# Charge collection of a Schottky diode under an electron beam

**Result to be derived.** Pairs are generated uniformly from the semiconductor surface down to a depth $R$. The depletion layer has width $w<R$ and collects completely. The neutral base behind it is semi-infinite, with minority diffusion length $L$. The fraction of generated pairs that appears as current is then

$$\eta=\frac{w+L\left(1-e^{-(R-w)/L}\right)}{R}.$$

I also want to show how a scan of beam energy turns this into a value of $L$, and which calibrations that takes.

## 1. Premises and conventions

I use an n-type semiconductor, so the minority carriers are holes. The depth $z$ starts at the metal-semiconductor interface and increases into the semiconductor. The elementary charge $q$ is positive, and current flowing toward the metal is counted positive.

1. The metal takes no energy from the beam, so all pairs are generated in the semiconductor. The beam is steady.
2. The contact is an infinite plane. Depletion occupies $0<z<w$, with a sharp edge, and the neutral base occupies $z>w$.
3. Every pair generated in the depletion layer is separated: its hole goes to the metal and its electron to the base. A hole that enters from the base also reaches the metal.
4. The base has no electric field. Excess holes diffuse with constant coefficient $D$ and recombine with constant lifetime $\tau$, so that $L=\sqrt{D\tau}$.
5. The depletion edge is a perfect sink: the excess hole density is zero at $z=w$. It also vanishes deep in the base and far to the side of the beam, together with its flux through a distant boundary.
6. The bias is fixed, and the beam changes neither $w$ nor the dark current.
7. The collected current $I_c$ is the part caused by generated pairs. The dark current and the absorbed current of the primary beam have been subtracted.

With $G$ pairs generated per unit time, the efficiency is defined as

$$\eta=\frac{I_c}{qG}.$$

## 2. From three dimensions to one

A focused beam generates carriers in a small volume, so the excess hole density $p(x,y,z)$ depends on all three coordinates. In the base it obeys

$$D\left(\frac{\partial^2p}{\partial x^2}+\frac{\partial^2p}{\partial y^2}+\frac{\partial^2p}{\partial z^2}\right)-\frac{p}{\tau}+g_3(x,y,z)=0,$$

where $g_3$ is the generation rate per volume. I integrate over the plane and define

$$P(z)=\iint p\,dx\,dy,\qquad g(z)=\iint g_3\,dx\,dy .$$

The two lateral derivatives integrate to a flux through a distant boundary, which is zero by premise 5. What remains is

$$D\,P''(z)-\frac{P(z)}{\tau}+g(z)=0,\qquad P(w)=0,\qquad P(\infty)=0. \tag{1}$$

The lateral shape of the generation volume has dropped out. Here $P$ is a number of holes per unit depth and $g$ is a number of pairs per unit depth and time, so $G=\int_0^\infty g\,dz$.

## 3. Collection probability in the base

The number of holes that leave the base through the depletion edge per unit time is $D\,P'(w)$. The sign follows from Fick's law: the flux in the direction of increasing $z$ is $-DP'$, and I need the flux toward the metal.

To get this flux for any $g(z)$, I introduce a function $\varphi$ that satisfies the equation without generation:

$$D\varphi''=\frac{\varphi}{\tau},\qquad \varphi(w)=1,\qquad \varphi(\infty)=0.$$

Since $D\tau=L^2$, the general solution is a sum of $e^{z/L}$ and $e^{-z/L}$. The condition at infinity removes the growing term, and the condition at the edge sets the amplitude:

$$\varphi(z)=e^{-(z-w)/L}\qquad (z\ge w).$$

Next I multiply (1) by $\varphi$ and integrate over the base:

$$\int_w^\infty\varphi g\,dz=-\int_w^\infty\varphi\left(DP''-\frac{P}{\tau}\right)dz .$$

Two integrations by parts move the derivatives onto $\varphi$:

$$\int_w^\infty\varphi g\,dz=-D\Big[\varphi P'-\varphi'P\Big]_w^\infty-\int_w^\infty P\left(D\varphi''-\frac{\varphi}{\tau}\right)dz .$$

The last integral vanishes by the choice of $\varphi$. The bracket vanishes at infinity. At $z=w$ I have $P=0$ and $\varphi=1$, so

$$D\,P'(w)=\int_w^\infty e^{-(z-w)/L}\,g(z)\,dz. \tag{2}$$

Equation (2) gives $\varphi(z)$ its meaning: it is the probability that a hole generated at depth $z$ in the base is collected.

## 4. Counting the current

I count charge through the plane $z=w$. Holes cross it toward the metal at the rate $DP'(w)$. Electrons generated in the depletion layer cross it in the opposite direction, at the rate $\int_0^w g\,dz$. Both contributions carry positive current toward the metal, hence

$$I_c=q\left[\int_0^w g\,dz+\int_w^\infty e^{-(z-w)/L}g\,dz\right].$$

Each separated pair is thus counted once. A pair from the depletion layer is counted through its electron, and a collected pair from the base through its hole. The two cases combine when I set $\varphi=1$ for $0<z<w$:

$$\eta=\frac{1}{G}\int_0^\infty\varphi(z)\,g(z)\,dz. \tag{3}$$

## 5. Uniform generation

Now I take $g=G/R$ for $0<z<R$ and $g=0$ below. Equation (3) becomes the mean of $\varphi$ over the generation depth:

$$\eta=\frac1R\int_0^R\varphi(z)\,dz .$$

If $R\le w$, then $\varphi=1$ throughout and $\eta=1$. If $R>w$, I split the integral at the depletion edge:

$$\int_0^R\varphi\,dz=\int_0^w dz+\int_w^R e^{-(z-w)/L}dz
=w+L\left(1-e^{-(R-w)/L}\right).$$

Division by $R$ gives

$$\boxed{\eta=\frac{w+L\left(1-e^{-(R-w)/L}\right)}{R}\qquad(R\ge w)} \tag{4}$$

At $R=w$ this equals 1, so the two branches join.

## 6. Check by solving for the hole density

Equation (2) avoided the density itself. As an independent check I solve (1) for uniform generation. Let $u=z-w$, $d=R-w$ and $g_0=G/R$. The solutions in the generating and the dark part of the base are

$$P=g_0\tau+Ae^{-u/L}+Be^{u/L}\quad(0<u<d),\qquad P=Ce^{-u/L}\quad(u>d).$$

Density and flux are continuous at $u=d$:

$$g_0\tau+Ae^{-d/L}+Be^{d/L}=Ce^{-d/L},\qquad -Ae^{-d/L}+Be^{d/L}=-Ce^{-d/L}.$$

Adding the two equations eliminates $A$ and $C$:

$$B=-\tfrac12 g_0\tau\,e^{-d/L}.$$

The condition $P=0$ at $u=0$ then gives

$$A=-g_0\tau-B=-g_0\tau\left(1-\tfrac12e^{-d/L}\right),$$

and the second matching equation gives

$$C=A-Be^{2d/L}=g_0\tau\left(\cosh\frac dL-1\right).$$

The flux into the depletion layer is

$$D\,P'(w)=\frac{D}{L}(B-A)=\frac{D\tau}{L}g_0\left(1-e^{-d/L}\right)=g_0L\left(1-e^{-d/L}\right).$$

Adding the depletion contribution $g_0w$ and dividing by $G=g_0R$ returns (4).

## 7. What the efficiency does as $L$ and $R$ change

**Dependence on $L$.** I hold $R>w$ fixed and write $x=(R-w)/L$. Differentiating (4) gives

$$\frac{\partial\eta}{\partial L}=\frac{1-(1+x)e^{-x}}{R}. \tag{5}$$

For $x>0$ the inequality $e^x>1+x$ makes this positive. The efficiency therefore rises steadily with $L$. Its limits are $w/R$ for $L\to0$ and 1 for $L\to\infty$. Each value of $\eta$ between these limits belongs to one value of $L$.

**Dependence on $R$.** Since $R\eta=\int_0^R\varphi\,dz$, differentiation gives

$$\frac{\partial(R\eta)}{\partial R}=e^{-(R-w)/L},\qquad
\frac{\partial\eta}{\partial R}=\frac{e^{-(R-w)/L}-\eta}{R}. \tag{6}$$

For $R>w$ the exponential is the smallest value of $\varphi$ in the generation depth, while $\eta$ is the mean value. The second derivative expression is therefore negative: the efficiency falls as the beam reaches deeper.

The first expression is the useful one for a scan. The logarithm of the slope of $R\eta$ against $R$ is a straight line with gradient $-1/L$.

## 8. Getting $L$ from beam energy

The measured quantity is the gain $M=I_c/I_b$, where $I_b$ is the beam current and $E$ is the beam energy. I add two premises. The range law $R(E)$ is known and increasing, and the number of pairs per incident electron is $KE$ with the same constant $K$ at all energies used. The constant includes the energy carried away by backscattered electrons. Then

$$M=KE\,\eta. \tag{7}$$

### Route A: known depletion width

At a low energy $E_a$ with $R(E_a)\le w$, the efficiency is 1 and $M_a=KE_a$. This reading fixes $K$. A reading at a higher energy $E_b$ with $R_b=R(E_b)>w$ then gives

$$\eta_b=\frac{M_b/E_b}{M_a/E_a}. \tag{8}$$

To invert (4), I collect the known quantities in

$$\rho=\frac{\eta_bR_b-w}{R_b-w},\qquad x=\frac{R_b-w}{L},$$

which turns (4) into

$$1-e^{-x}=\rho x. \tag{9}$$

For $w/R_b<\eta_b<1$ I have $0<\rho<1$. With $y=x-1/\rho$, equation (9) reads $-\rho y=e^{-y-1/\rho}$, or

$$y\,e^{y}=-\frac1\rho e^{-1/\rho}.$$

One solution is $y=-1/\rho$, which means $x=0$ and is not the one sought. It lies below $-1$. The other solution lies between $-1$ and 0 and is given by the principal branch $W_0$ of the Lambert function. Therefore

$$L=\frac{R_b-w}{x},\qquad x=\frac1\rho+W_0\!\left(-\frac1\rho e^{-1/\rho}\right). \tag{10}$$

**Error propagation.** With $w$ and $R_b$ held fixed, (5) gives to first order

$$\frac{\delta L}{L}=A_\eta\frac{\delta\eta_b}{\eta_b},\qquad
A_\eta=\frac{\eta_bR_b}{L\left[1-(1+x)e^{-x}\right]}. \tag{11}$$

For small $x$ the bracket tends to $x^2/2$. As $L\to\infty$ at fixed range, $\eta_bR_b\to R_b$ and

$$A_\eta\to\frac{2R_bL}{(R_b-w)^2}.$$

The error factor then grows in proportion to $L$. This is why a long diffusion length calls for a range that extends well past the depletion edge.

### Route B: unknown depletion width and unknown $K$

I choose three energies whose ranges are $R_1$, $R_1+\Delta$ and $R_1+2\Delta$, with $R_1\ge w$ and $\Delta>0$. From each reading I form

$$Y_j=\frac{M_jR_j}{E_j}=K R_j\eta_j .$$

By (4), successive differences are

$$Y_2-Y_1=KL\,e^{-(R_1-w)/L}\left(1-e^{-\Delta/L}\right),\qquad
Y_3-Y_2=e^{-\Delta/L}(Y_2-Y_1).$$

Their ratio contains neither $K$ nor $w$:

$$L=\frac{\Delta}{\ln\dfrac{Y_2-Y_1}{Y_3-Y_2}}. \tag{12}$$

If $K$ is known from a low-energy reading, the first difference also returns the depletion width:

$$w=R_1+L\ln\frac{Y_2-Y_1}{KL\left(1-e^{-\Delta/L}\right)}. \tag{13}$$

The range law still sets the length scale. If all ranges are multiplied by a common factor, the ratio of differences in (12) stays the same and $\Delta$ is multiplied by that factor. The inferred $L$ scales with it.

## 9. Depletion width under reverse bias

Route A needs $w$. I assume uniform, fully ionised donors of density $N$ and no mobile charge in the depletion layer. The static permittivity is $\varepsilon_r\varepsilon_0$. The field magnitude $\mathcal F$ vanishes at $z=w$, and Gauss's law gives

$$\mathcal F(z)=\frac{qN}{\varepsilon_r\varepsilon_0}(w-z).$$

Its integral over the layer equals the total potential drop. This is the zero-bias band bending $V_b$, expressed as a voltage, plus the reverse bias $V_r$:

$$V_b+V_r=\int_0^w\mathcal F\,dz=\frac{qNw^2}{2\varepsilon_r\varepsilon_0},
\qquad
w=\sqrt{\frac{2\varepsilon_r\varepsilon_0(V_b+V_r)}{qN}}. \tag{14}$$

## 10. Numerical illustration: gold on n-type GaAs

I apply route A to a model gold contact on n-type GaAs at 300 K, with a reverse bias of 4 V. The static dielectric constant is 12.87 (compiled value at 300 K, Rakita 2019). The donor density is assumed to be 1 × 10¹⁶ cm$^{-3}$ and the zero-bias band bending is assumed to be 0.8 V. Equation (14) gives

$w$ = 0.826 µm.

For the range I assume the law

$$R(E)=R_0\left(\frac{E}{E_0}\right)^{5/3},$$

with the assumed values $R_0$ = 0.8 µm at $E_0$ = 10 keV. The gain readings of the exercise and their ranges are:

| Reading | Beam energy (keV) | Gain $M$ | Range $R$ (µm) |
|---|---:|---:|---:|
| a | 8 | 1300 | 0.552 |
| b | 24 | 2600 | 3.44 |

**Calibration.** The range of reading a is smaller than $w$, so its efficiency is 1. It gives $K$ = 162 pairs per keV of beam energy.

**Efficiency.** The range of reading b is larger than $w$. Equation (8) gives $\eta_b$ = 0.667. This lies between $w/R_b$ = 0.240 and 1, as the inversion requires.

**Inversion.** The reduced quantities are $\rho$ = 0.561 and $x$ = 1.29. Equation (10) then yields

**$L$ = 2.02 µm.**

**Substitution back into (4).** The depletion layer contributes $w/R_b$ = 0.240 to the efficiency. The base contributes $L(1-e^{-x})/R_b$ = 0.427. Their sum is 0.667, which reproduces $\eta_b$.

All three curves stay at full collection until the generation depth $R$ reaches the depletion edge, and beyond it they fall, lying lower for a shorter diffusion length. They show $\eta$ against $R$ with $w$ held at 0.826 µm, for the inferred $L$ = 2.02 µm and for comparison values of 1 µm and 5 µm. Reading a lies on the common plateau and serves as calibration, while reading b lies where the curves have separated and so selects $L$.

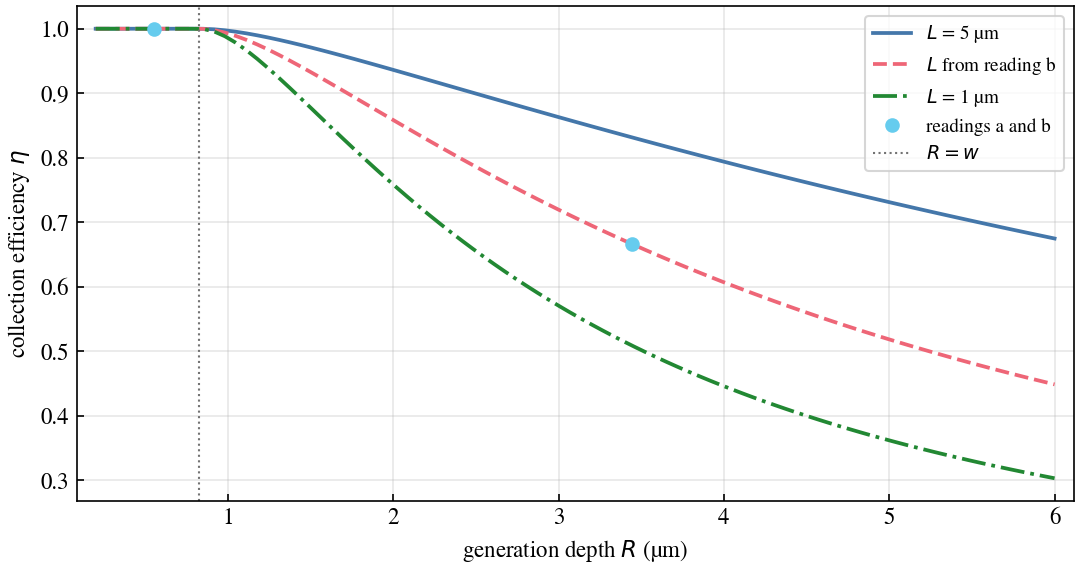

**Sensitivity.** Equation (11) gives $A_\eta$ = 3.06. To first order, a relative error of 1 percent in $\eta_b$ therefore shifts $L$ by 3.06 percent, with $w$ and the range held fixed. The value of $L$ belongs to this model diode, since it rests on the assumed doping, band bending and range law.